GAUNT COEFFICIENTS c^k: CLOSED FORM, SELECTION RULES, AND THE d-d TABLE FOR V³⁺ 3d²

1. Definition and result

Conventions.
- Y_lm: spherical harmonics with Condon–Shortley phases, so Y_lm* = (−1)^m Y_l,−m.
- C_lm = √(4π/(2l+1)) Y_lm. On the z axis C_lm(ẑ) = δ_m0.
- ⟨f⟩ = (1/4π) ∫ f dΩ, the mean over the unit sphere.
- (l₁ l₂ l₃; m₁ m₂ m₃): Wigner 3j symbol. All l and m are integers.
- The superscript in c^k and F^k is a rank. Squares are written [c^k]².

Definition:

c^k(lm,l'm') = √(4π/(2k+1)) ∫ Y_lm* Y_k,m−m' Y_l'm' dΩ.

Result:

c^k(lm,l'm') = (−1)^m √((2l+1)(2l'+1)) (l k l'; 0 0 0) (l k l'; −m m−m' m').   (1)

It vanishes unless
- |l−l'| ≤ k ≤ l+l' (triangle rule),
- l+k+l' is even (parity rule),
- |m−m'| ≤ k (a component of rank k must exist).

Common first step. Replace each Y by C and use C_lm* = (−1)^m C_l,−m:

c^k(lm,l'm') = (−1)^m √((2l+1)(2l'+1)) ⟨C_l,−m C_k,m−m' C_l'm'⟩.   (2)

With l₁ = l, l₂ = k, l₃ = l' and m₁ = −m, m₂ = m−m', m₃ = m', the sum m₁+m₂+m₃ is zero. What remains to be shown is

⟨C_l₁m₁ C_l₂m₂ C_l₃m₃⟩ = (l₁ l₂ l₃; 0 0 0) (l₁ l₂ l₃; m₁ m₂ m₃).   (3)

2. Route A: average over the rotation group

Step A1. Harmonics as matrix elements. A rotation R mixes the C_lm of one l among themselves:

C_lm(R n) = Σ_n' M^l_mn'(R) C_ln'(n).

M^l is unitary, because rotations preserve the scalar product on the sphere, and M^l(R₁R₂) = M^l(R₁) M^l(R₂). It is the complex conjugate of the usual rotation matrix D^l. Put n = ẑ:

C_lm(Rẑ) = M^l_m0(R).

Step A2. From the sphere to the group. When R runs over all rotations with the normalised invariant measure dR, the point Rẑ covers the sphere uniformly. Hence

⟨C_l₁m₁ C_l₂m₂ C_l₃m₃⟩ = ∫ dR M^l₁_m₁0 M^l₂_m₂0 M^l₃_m₃0.

The right side is the element (m₁m₂m₃; 000) of the matrix

P = ∫ dR M^l₁(R) ⊗ M^l₂(R) ⊗ M^l₃(R).

Step A3. P is a projector. Write T(R) for the triple product.
- Invariance of dR gives T(S) P = P for every rotation S. Averaging over S gives P² = P.
- T(R)† = T(R⁻¹), and dR is unchanged by R → R⁻¹. So P† = P.
- T(S) P = P says that every vector in the range of P is invariant. Conversely, P leaves an invariant vector unchanged.

P is therefore the orthogonal projector on the invariant vectors of the product space.

Step A4. Count the invariant vectors. The product of l₁ and l₂ contains each L from |l₁−l₂| to l₁+l₂ once. Coupling L with l₃ to total angular momentum zero requires L = l₃ and is then possible in one way. So there is one invariant direction if the triangle rule holds, and none otherwise.

Step A5. Name its components. The 3j symbols are the real components of the unit vector that couples three angular momenta to zero. This vector is invariant under D ⊗ D ⊗ D. Being real, it is also invariant under the conjugate matrices M ⊗ M ⊗ M. A projector on one unit vector v has elements v_i v_j*, so

P(m₁m₂m₃; 000) = (l₁ l₂ l₃; m₁ m₂ m₃) (l₁ l₂ l₃; 0 0 0).

This is (3). A change of sign of v drops out of the product.

Step A6. Parity rule. Set all m = 0 in (3), where C_l0 = P_l(cos θ):

½ ∫₋₁¹ P_l₁(x) P_l₂(x) P_l₃(x) dx = (l₁ l₂ l₃; 0 0 0)².

Under x → −x the integrand gains the factor (−1)^(l₁+l₂+l₃). For an odd sum the integral is zero, hence (l₁ l₂ l₃; 0 0 0) = 0, and c^k vanishes for every m and m'.

Insert (3) in (2): equation (1) follows. ∎

3. Route B: Gaussian generating function

Here the angular integral is computed outright, and the selection rules appear as conditions on exponents.

Step B1. A null vector. For two numbers ξ, η define a by

a·r = −½ ξ² (x+iy) + ½ η² (x−iy) + ξη z.

Its components are a_x = (η²−ξ²)/2, a_y = −i(ξ²+η²)/2, a_z = ξη, and a·a = 0. Then ∇²(a·r)^l = l(l−1)(a·a)(a·r)^(l−2) = 0 for l ≥ 2, and for l = 0, 1 the Laplacian vanishes at once. So (a·r)^l is a harmonic polynomial of degree l.

Step B2. Expansion in C_lm. A shift φ → φ+δ has the same effect as ξ → ξe^(iδ/2), η → ηe^(−iδ/2). The coefficient of ξ^(l+m) η^(l−m) thus varies as e^(imφ) and is proportional to C_lm:

(a·r)^l / l! = r^l Σ_m N_lm ξ^(l+m) η^(l−m) C_lm.

To find N_lm, use the raising operator L₊ in units of ħ. It gives L₊z = −(x+iy), L₊(x−iy) = 2z, L₊(x+iy) = 0, so

L₊(a·r) = η²z − ξη(x+iy) = η ∂(a·r)/∂ξ.

Both operators are first-order derivations, so they also agree on (a·r)^l. With L₊C_lm = √((l−m)(l+m+1)) C_l,m+1, comparison of coefficients gives

N_l,m+1 = N_lm √((l−m)/(l+m+1)).

On the z axis, r = zẑ, the expansion reduces to z^l ξ^l η^l / l!, so N_l0 = 1/l!. The recursion is solved by

N_lm = 1/√((l+m)! (l−m)!).

Step B3. Scalar products. Take three null vectors a₁, a₂, a₃ built from (ξ₁,η₁), (ξ₂,η₂), (ξ₃,η₃), and write [ij] = ξ_i η_j − η_i ξ_j. Multiplying out the components gives

a_i·a_j = −½ [ij]².

Step B4. The integral. Completing the square, and continuing analytically to complex vectors,

(2π)^(−3/2) ∫ d³r e^(−r²/2) e^((a₁+a₂+a₃)·r) = e^((a₁+a₂+a₃)²/2) = e^(a₁·a₂ + a₂·a₃ + a₃·a₁),

because a_i·a_i = 0. Select the terms of degree l₁ in a₁, l₂ in a₂, l₃ in a₃. On the right they have the form

(a₂·a₃)^p₁ (a₃·a₁)^p₂ (a₁·a₂)^p₃ / (p₁! p₂! p₃!)

with p₂+p₃ = l₁, p₃+p₁ = l₂, p₁+p₂ = l₃. The unique solution is

p_i = s − l_i,  s = (l₁+l₂+l₃)/2.

The p_i must be non-negative integers. Integer p_i means an even sum l₁+l₂+l₃: the parity rule. Non-negative p_i means that no l exceeds the sum of the other two: the triangle rule. If either fails, the right side has no such term and the angular mean is zero.

Step B5. Compare coefficients. On the left the radial part is, for even l₁+l₂+l₃ = 2s,

√(2/π) ∫₀^∞ r^(2s+2) e^(−r²/2) dr = (2s+1)!! = (2s+1)!/(2^s s!).

Let T be the coefficient of Π ξ_i^(l_i+m_i) η_i^(l_i−m_i) in [23]^(2p₁) [31]^(2p₂) [12]^(2p₃). Then

(2s+1)!! N_l₁m₁ N_l₂m₂ N_l₃m₃ ⟨C_l₁m₁ C_l₂m₂ C_l₃m₃⟩ = (−½)^s T/(p₁! p₂! p₃!).   (4)

Expand the three brackets by the binomial theorem, with t, u, v factors of the negative term from [12], [23], [31]. Matching the powers of ξ₁ and ξ₂ fixes u = t+l₃−l₁−m₂ and v = t+l₃−l₂+m₁. One sum is left:

T = (−1)^(l₃+m₃) Σ_t (−1)^t B(2p₃,t) B(2p₁,u) B(2p₂,v),   (5)

with B(n,j) the binomial coefficient.

Step B6. Recognise the 3j symbol. Written in factorials, the sum in (5) is the sum in Racah's formula for the 3j symbol. With

Δ = √((2p₁)! (2p₂)! (2p₃)! / (2s+1)!)

that formula reads, for even l₁+l₂+l₃,

(l₁ l₂ l₃; m₁ m₂ m₃) = T Δ √(Π (l_i+m_i)! (l_i−m_i)!) / ((2p₁)! (2p₂)! (2p₃)!).   (6)

The phases agree: Racah's (−1)^(l₁−l₂−m₃) equals (−1)^(l₃+m₃) when the sum of the l is even. Eliminate T between (4) and (6):

⟨C_l₁m₁ C_l₂m₂ C_l₃m₃⟩ = K (l₁ l₂ l₃; m₁ m₂ m₃),  K = (−1)^s Δ s!/(p₁! p₂! p₃!).   (7)

Step B7. Identify K. Put all m = 0 in (5) and t = p₃+j. Then

T = (−1)^s Σ_j (−1)^j B(2p₁,p₁+j) B(2p₂,p₂+j) B(2p₃,p₃+j).

Dixon's theorem for non-negative integers p_i gives the sum over j as

s! (2p₁)! (2p₂)! (2p₃)! / (p₁! p₂! p₃! l₁! l₂! l₃!).

Insert this in (6) with m_i = 0: the factorials l_i! cancel, and (l₁ l₂ l₃; 0 0 0) = K. Equation (7) becomes (3), and (2) gives (1). ∎

K contains no zero factor. The symbol with three zeros therefore differs from zero whenever the triangle and parity rules hold.

4. The d-d table

For l = l' = 2 the rules leave k = 0, 2, 4. For k = 0, c^0(m,m') = δ_mm'.

One entry in full: c^4(d2,d2).
- l₁ = l₃ = 2, l₂ = 4, so s = 4 and (p₁,p₂,p₃) = (2,0,2).
- Δ = 4!/√(9!), and K = 6Δ.
- m₁ = −2, m₂ = 0, m₃ = 2. In (5), v = t−4 must be 0, so t = u = 4 and T = 1.
- (6) gives (2 4 2; −2 0 2) = Δ.
- c^4(d2,d2) = 5KΔ = 5·6·(4!)²/9! = 1/21.

The other entries follow in the same way. Decimals are evaluated from (1).

(m,m') = (2,2):  c^2 = −2/7 = −0.286;  c^4 = 1/21 = 0.0476
(m,m') = (1,1):  c^2 = 1/7 = 0.143;  c^4 = −4/21 = −0.190
(m,m') = (0,0):  c^2 = 2/7 = 0.286;  c^4 = 6/21 = 0.286
(m,m') = (2,1):  c^2 = √6/7 = 0.350;  c^4 = −√5/21 = −0.106
(m,m') = (2,0):  c^2 = −2/7 = −0.286;  c^4 = √15/21 = 0.184
(m,m') = (1,0):  c^2 = 1/7 = 0.143;  c^4 = √30/21 = 0.261
(m,m') = (1,−1):  c^2 = −√6/7 = −0.350;  c^4 = −2√10/21 = −0.301
(m,m') = (2,−1):  c^2 = 0;  c^4 = −√35/21 = −0.282
(m,m') = (2,−2):  c^2 = 0;  c^4 = √70/21 = 0.398

The two zeros come from |m−m'| > 2. The remaining pairs follow from

c^k(m',m) = (−1)^(m−m') c^k(m,m'),  c^k(−m,−m') = c^k(m,m').

Both follow from complex conjugation of the integral, which is real, together with C_lm* = (−1)^m C_l,−m.

For p orbitals, (1) gives c^2(p1,p1) = −1/5 and c^2(p0,p0) = 2/5.

5. Use for V³⁺ 3d²: the triplet terms

Premises: one configuration 3d², one radial function R(r) for both electrons, Coulomb repulsion to first order, no spin-orbit coupling and no ligand field. The one-electron energies, which are common to the whole configuration, are left out.

The expansion 1/r₁₂ = Σ_k (r_<^k/r_>^(k+1)) Σ_q C_kq*(1) C_kq(2) gives the direct and exchange integrals

J(m,m') = Σ_k c^k(m,m) c^k(m',m') F^k,
K(m,m') = Σ_k [c^k(m,m')]² F^k,

F^k = (e²/4πε₀) ∫∫ R²(r₁) R²(r₂) (r_<^k/r_>^(k+1)) r₁² r₂² dr₁ dr₂.

A determinant with both spins up has energy J − K.

Count of determinants with M_S = 1: one for M_L = 3, one for M_L = 2, two for M_L = 1, two for M_L = 0. The triplets are therefore ³F and ³P.

M_L = 3. The single determinant (2,1) belongs to ³F:

E(³F) = F^0 + (−2/49 − 6/49) F^2 + (−4/441 − 5/441) F^4
= F^0 − (8/49) F^2 − (1/49) F^4.

M_L = 1. The determinants (2,−1) and (1,0) span one state each of ³F and ³P. The trace of the energy matrix equals the sum of its eigenvalues:

E(³F) + E(³P) = 2F^0 − (1/49) F^2 − (93/441) F^4,

E(³P) = F^0 + (1/7) F^2 − (4/21) F^4.

The difference is

E(³P) − E(³F) = (15/49) F^2 − (25/147) F^4.

Since r_<^4/r_>^5 ≤ r_<^2/r_>^3 and R² ≥ 0, F^4 ≤ F^2. With 15/49 = 45/147 the difference is at least (20/147) F^2 > 0. In this model ³F lies below ³P for every normalised radial function with finite F^k.

The step from F^4 ≤ F^2 to E(³P) > E(³F) is illustrated by plotting both term energies, measured from F^0 in units of F^2, against F^4/F^2 between 0 and 1. Both energies fall as the ratio grows, ³P faster than ³F, so the gap narrows from 0.306 F^2 to 0.136 F^2, but the lines do not meet in the allowed range.

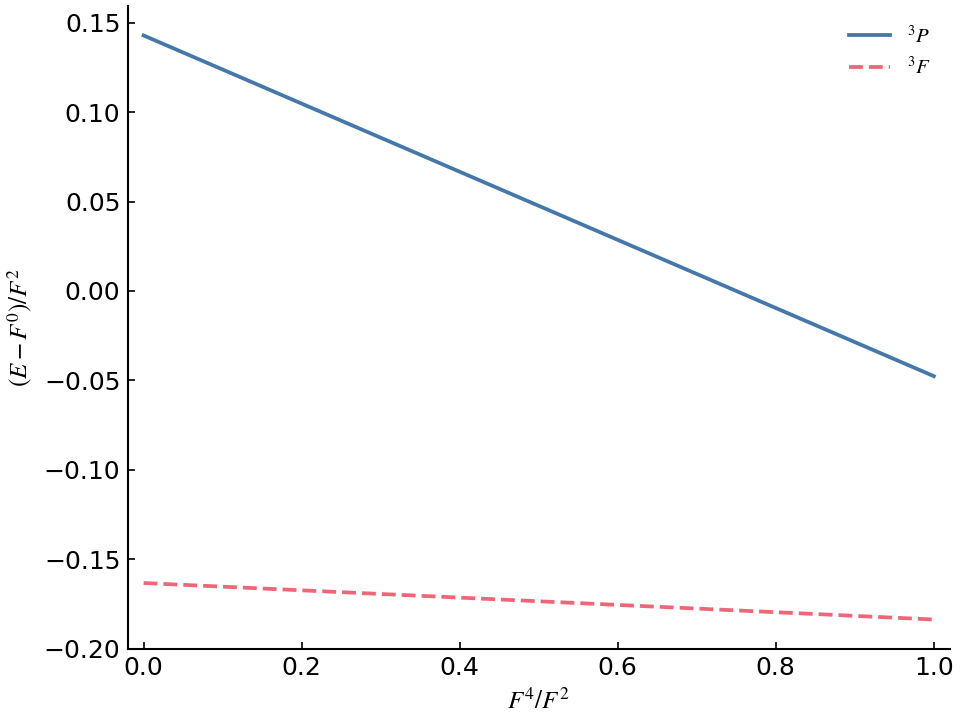

6. What each route assumes

Both routes: integer l, k, l'; Condon–Shortley harmonics; the definition of c^k in section 1. No radial function enters c^k.

Route A assumes
- an invariant measure on the rotation group and unitary rotation matrices,
- the Clebsch–Gordan series, in which each L occurs once,
- the 3j symbol as the real unit vector that couples to zero. Its overall sign is not needed.
The triangle rule comes from counting invariants, the parity rule from reflection of the Legendre integral.

Route B assumes
- the Gaussian integral and its analytic continuation to complex vectors,
- the action of L₊ on the harmonics,
- Racah's formula as the expression for the 3j symbol, with its phase,
- Dixon's theorem.
It uses no group average and no Clebsch–Gordan series. Both rules come from the requirement that p₁, p₂, p₃ be non-negative integers, and K gives the value of (l k l'; 0 0 0) as factorials.